# Highest pH before Co(OH)₂ precipitates from a citrate bath

## What I want and what I assume

I want the pH at which a bath with total divalent metal $C$ and total ligand $C_L$ becomes saturated with $\mathrm{M(OH)_2}$. The metal M is cobalt and the ligand $\mathrm{L^{3-}}$ is citrate that has lost its three carboxylic protons. My premises are these.

1. Temperature and pressure are fixed, and the metal stays divalent.
2. The ionic medium is constant. Activity coefficients and the water activity are then constants, and I absorb them into the equilibrium constants.
3. Dissolved metal exists as $\mathrm{M^{2+}}$ and as the complex $\mathrm{ML^-}$. Unbound ligand exists as $\mathrm{L^{3-}}$, $\mathrm{HL^{2-}}$, $\mathrm{H_2L^-}$ and $\mathrm{H_3L}$. The alloying component of the bath binds neither metal nor ligand.
4. All reactions between dissolved species are at equilibrium. The one solid I consider is pure bulk $\mathrm{M(OH)_2}$.
5. $C$ and $C_L$ are the totals at the pH under consideration, so dilution by added acid or base is already counted.

Every concentration is divided by 1 mol/L, which makes all constants dimensionless. I write

$$m=[\mathrm{M^{2+}}],\quad x=[\mathrm{L^{3-}}],\quad h=[\mathrm{H^+}],\quad w=[\mathrm{OH^-}],$$

and use the concentration scale $\mathrm{pH}=-\log_{10}h$. The constants are

$$K_w=hw,\qquad \beta=\frac{[\mathrm{ML^-}]}{m\,x},$$

$$K_1=\frac{h[\mathrm{H_2L^-}]}{[\mathrm{H_3L}]},\quad K_2=\frac{h[\mathrm{HL^{2-}}]}{[\mathrm{H_2L^-}]},\quad K_3=\frac{h\,x}{[\mathrm{HL^{2-}}]}.$$

The solubility product $K_{sp}$ is the value of $mw^2$ in equilibrium with the solid. For any constant, $\mathrm{p}K=-\log_{10}K$.

## Step 1: when the first solid can form

Let an amount $dn$ of hydroxide leave the solution by $\mathrm{M^{2+}+2\,OH^-\to M(OH)_2(s)}$. The Gibbs energy changes by

$$dG=\left(\mu_s-\mu_{\mathrm M}-2\mu_{\mathrm{OH}}\right)dn .$$

The dissolved species then readjust among themselves. Each of their reactions has zero reaction Gibbs energy by premise 4, so the readjustment adds nothing at first order in $dn$.

By premise 2, $\mu_i=\mu_i^\circ+RT\ln c_i$ for each dissolved species, with the constant activity coefficient inside $\mu_i^\circ$. The bracket is therefore a constant minus $RT\ln(mw^2)$. It must vanish at $mw^2=K_{sp}$, which fixes the constant:

$$\frac{dG}{dn}=-RT\ln\Omega,\qquad \Omega=\frac{m\,w^2}{K_{sp}} .$$

For $\Omega<1$ the first amount of solid would raise $G$, so it does not form spontaneously. For $\Omega>1$ it would lower $G$. I take "precipitation is avoided" to mean $\Omega<1$, and the limit is $\Omega=1$.

## Step 2: bring in the complexed metal

The metal balance is

$$C=m+[\mathrm{ML^-}]=m(1+\beta x)=m\,\alpha_M,\qquad \alpha_M=1+\beta x .$$

With $m=C/\alpha_M$, the condition $\Omega<1$ becomes $w^2<K_{sp}\alpha_M/C$. Since $w=K_w/h$, I have $\log_{10}w=\mathrm{pH}-\mathrm{p}K_w$. Taking half the logarithm of both sides gives

$$\boxed{\;\mathrm{pH}<\mathrm{p}K_w+\tfrac12\log_{10}\frac{K_{sp}\,\alpha_M}{C}\;}$$

Here $\alpha_M$ belongs to the same pH as the left side. The inequality is thus implicit in pH, and testing it at a given pH requires $x$ at that pH.

Without ligand, $\alpha_M=1$ and the limit would be

$$\mathrm{pH}_0=\mathrm{p}K_w+\tfrac12\log_{10}\frac{K_{sp}}{C}.$$

## Step 3: the free ligand at a given pH

The acid constants give $[\mathrm{HL^{2-}}]=xh/K_3$, and so on up to $\mathrm{H_3L}$. The ligand not bound to metal therefore sums to $xP$, with

$$P(h)=1+\frac{h}{K_3}+\frac{h^2}{K_2K_3}+\frac{h^3}{K_1K_2K_3}.$$

The bound ligand is $[\mathrm{ML^-}]=\beta xm=C\beta x/(1+\beta x)$. The ligand balance reads

$$C_L=xP+\frac{C\beta x}{1+\beta x}.$$

The right side rises strictly from zero without bound as $x$ grows, so there is one positive solution. Multiplying by $1+\beta x$ and collecting powers of $x$,

$$\beta P\,x^2+\left[P-\beta(C_L-C)\right]x-C_L=0 .$$

The product of the two roots is $-C_L/(\beta P)<0$, so one root is positive:

$$x=\frac{\beta(C_L-C)-P+\sqrt{\left[\beta(C_L-C)-P\right]^2+4\beta P C_L}}{2\beta P}.$$

This closes the problem. At each pH I compute $P$, then $x$, then $\alpha_M$, and test the boxed inequality.

## Step 4: is there a single limit?

Raising the pH raises $w$, but it also deprotonates the ligand and lowers $m$. The two effects oppose each other in $\Omega$, so I have to show that $\Omega$ crosses 1 once.

Let $u=\ln w$ and hold $C$ and $C_L$ fixed. I define

- $f=\beta x/(1+\beta x)$, the bound fraction of the metal;
- $B=Cf$, the bound ligand;
- $U=xP$, the unbound ligand;
- $\bar n$, the mean number of protons on an unbound ligand.

The terms of $P$ are the relative amounts of ligand with 0, 1, 2 and 3 protons. Hence

$$\bar n=\frac{d\ln P}{d\ln h}=\frac1P\left(\frac{h}{K_3}+\frac{2h^2}{K_2K_3}+\frac{3h^3}{K_1K_2K_3}\right).$$

Because $h=K_w/w$, this means $d\ln P/du=-\bar n$.

Write $\xi=d\ln x/du$. Then $dU/du=U(\xi-\bar n)$. From $df/d\ln x=f(1-f)$ it follows that $dB/du=B(1-f)\xi$. The sum $U+B=C_L$ is constant, so

$$U(\xi-\bar n)+B(1-f)\xi=0\quad\Rightarrow\quad \xi=\frac{U\,\bar n}{U+B(1-f)} .$$

Next, $\ln\Omega=\ln(C/K_{sp})+2u-\ln\alpha_M$, and $d\ln\alpha_M/du=f\xi$. The slope is

$$s=\frac{d\log_{10}\Omega}{d\,\mathrm{pH}}=\frac{d\ln\Omega}{du}=2-f\,\xi=2-\frac{f\,U\,\bar n}{U+B(1-f)} .$$

Since $0<f<1$ and $0<\xi<\bar n$, I get $s>2-\bar n$.

The number $\bar n$ falls as the pH rises. Differentiating it once more gives

$$\frac{d\bar n}{d\ln h}=\sum_{j=0}^{3}p_j\,(j-\bar n)^2>0,$$

where $p_j$ is the fraction of unbound ligand carrying $j$ protons. If $\bar n<2$ at $\mathrm{pH}_0$, then $\bar n<2$ at every higher pH as well, and $\Omega$ rises strictly there.

The argument now has three parts:

- At or below $\mathrm{pH}_0$, $Cw^2/K_{sp}\le1$. Thus $\Omega\le1/\alpha_M<1$, and precipitation is avoided.
- Above $\mathrm{pH}_0$, $\Omega$ rises strictly, given $\bar n(\mathrm{pH}_0)<2$.
- Since $x<C_L$, $\alpha_M$ stays below $1+\beta C_L$ while $w^2$ grows without bound. So $\Omega$ eventually passes 1.

There is one limit, $\mathrm{pH}^*$, with precipitation avoided below it and favoured above it. Subtracting the expression for $\mathrm{pH}_0$ from the boxed limit gives the gain due to the ligand:

$$\mathrm{pH}^*-\mathrm{pH}_0=\tfrac12\log_{10}\alpha_M(\mathrm{pH}^*) .$$

## Step 5: eliminate the free ligand at the limit

On the boundary I know the free metal directly from the solid:

$$m=\frac{K_{sp}}{w^2}=\frac{K_{sp}h^2}{K_w^2}.$$

The bound metal is $C-m$, so $x=(C-m)/(\beta m)$. Inserting both into the ligand balance gives

$$C_L=(C-m)\left(1+\frac{P}{\beta m}\right).$$

This is one equation in $h$, and its solution above $\mathrm{pH}_0$ is $\mathrm{pH}^*$. Read the other way, it gives the ligand needed to hold the metal up to a chosen pH above $\mathrm{pH}_0$. At fixed pH, more total ligand raises $x$ and lowers $\Omega$, so any $C_L$ above this value keeps the bath undersaturated.

I can also bound $\mathrm{pH}^*$ from above in closed form. Setting $P=1$ ignores protonation. For $h>0$ the true $P$ exceeds 1, so the true $x$ is smaller and the true $\Omega$ larger at each pH. The limit for $P=1$ therefore lies above $\mathrm{pH}^*$. Its free metal $m_1$ obeys $\beta m_1(C_L-C+m_1)=C-m_1$, whose positive root is

$$m_1=\frac{2C}{q+\sqrt{q^2+4\beta C}},\qquad q=1+\beta(C_L-C).$$

With $\mathrm{pH}_1=\mathrm{p}K_w+\tfrac12\log_{10}(K_{sp}/m_1)$, the limit is bracketed:

$$\mathrm{pH}_0<\mathrm{pH}^*<\mathrm{pH}_1 .$$

## Step 6: how the solubility product enters

At fixed pH the composition of the homogeneous solution does not contain $K_{sp}$. Hence $\log_{10}\Omega=\log_{10}(mw^2)+\mathrm{p}K_{sp}$ depends on $\mathrm{p}K_{sp}$ with slope 1. Staying on $\Omega=1$ requires $s\,d\mathrm{pH}^*+d\mathrm{p}K_{sp}=0$, so

$$\frac{d\,\mathrm{pH}^*}{d\,\mathrm{p}K_{sp}}=-\frac1s ,$$

with $s$ taken at $\mathrm{pH}^*$.

## Numerical illustration: cobalt alloy cap bath

The bath contains 0.05 mol/L Co(II) and 0.3 mol/L citrate. I treat it as a model system whose equilibrium constants are all assumed, on the concentration scale of the bath:

| Assumed parameter | Value |
|---|---|
| $\mathrm{p}K_w$ | 14 |
| $\mathrm{p}K_{sp}$ of the hydroxide | 15 |
| $\log_{10}\beta$ of the 1:1 complex | 5 |
| $\mathrm{p}K_1$ | 3 |
| $\mathrm{p}K_2$ | 4.5 |
| $\mathrm{p}K_3$ | 6 |

**Lower bracket.** Without citrate the limit is $\mathrm{pH}_0=$ 7.15. There $\bar n=$ 0.0663, which is below 2, so the single-limit argument of Step 4 applies.

**Coupled solution.** Solving the boxed condition as an equality, with $x$ from the quadratic at the same pH, I find:

| Quantity at the limit | Value |
|---|---|
| $\mathrm{pH}^*$ | 9.35 |
| free $\mathrm{L^{3-}}$ | 0.250 mol/L |
| $\alpha_M$ | 2.50 × 10⁴ |
| free $\mathrm{Co^{2+}}$ | 2.00 × 10⁻⁶ mol/L |
| $\mathrm{OH^-}$ | 2.24 × 10⁻⁵ mol/L |

The complex raises the permitted pH by 2.20 units, which equals $\tfrac12\log_{10}\alpha_M$.

Citrate moves the single crossing of $\Omega=1$ from pH 7.15 to pH 9.35, and the bath is undersaturated to the left of it. The curves show $\log_{10}\Omega$ of the homogeneous solution against pH for 0.05 mol/L Co(II), with 0.3 mol/L citrate and without it, at the assumed constants of the table.

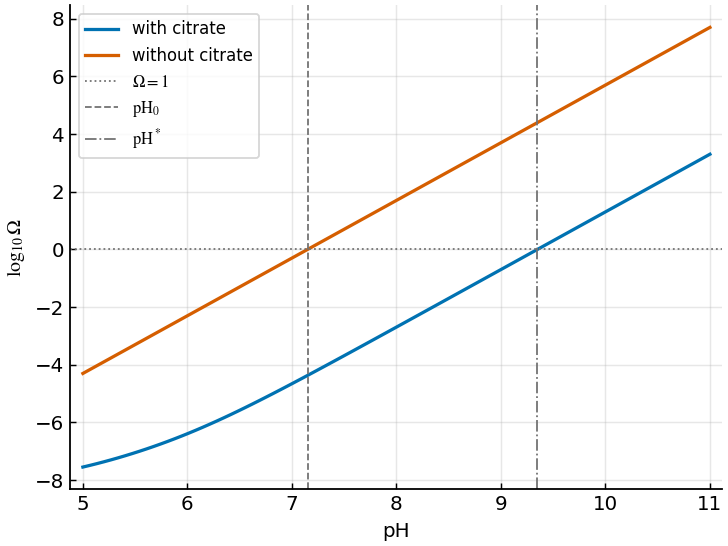

**Which ligand correction is larger here.** The upper bracket $\mathrm{pH}_1$ lies 9.7 × 10⁻⁵ pH units above $\mathrm{pH}^*$. That is the whole effect of citrate protonation on this limit. Setting $x=C_L$, which also ignores the citrate bound to cobalt, would put the limit 0.040 units too high. In this model the bound citrate is the larger correction.

**Sensitivity.** At the limit $d\,\mathrm{pH}^*/d\,\mathrm{p}K_{sp}=$ −0.500. A less soluble hydroxide, with larger $\mathrm{p}K_{sp}$, lowers the permitted pH at this rate.

**Check.** Putting $\mathrm{pH}^*$ into the ligand formula of Step 5 returns 0.300 mol/L citrate, the amount in the bath. For the assumed constants, the model bath avoids hydroxide precipitation below pH 9.35.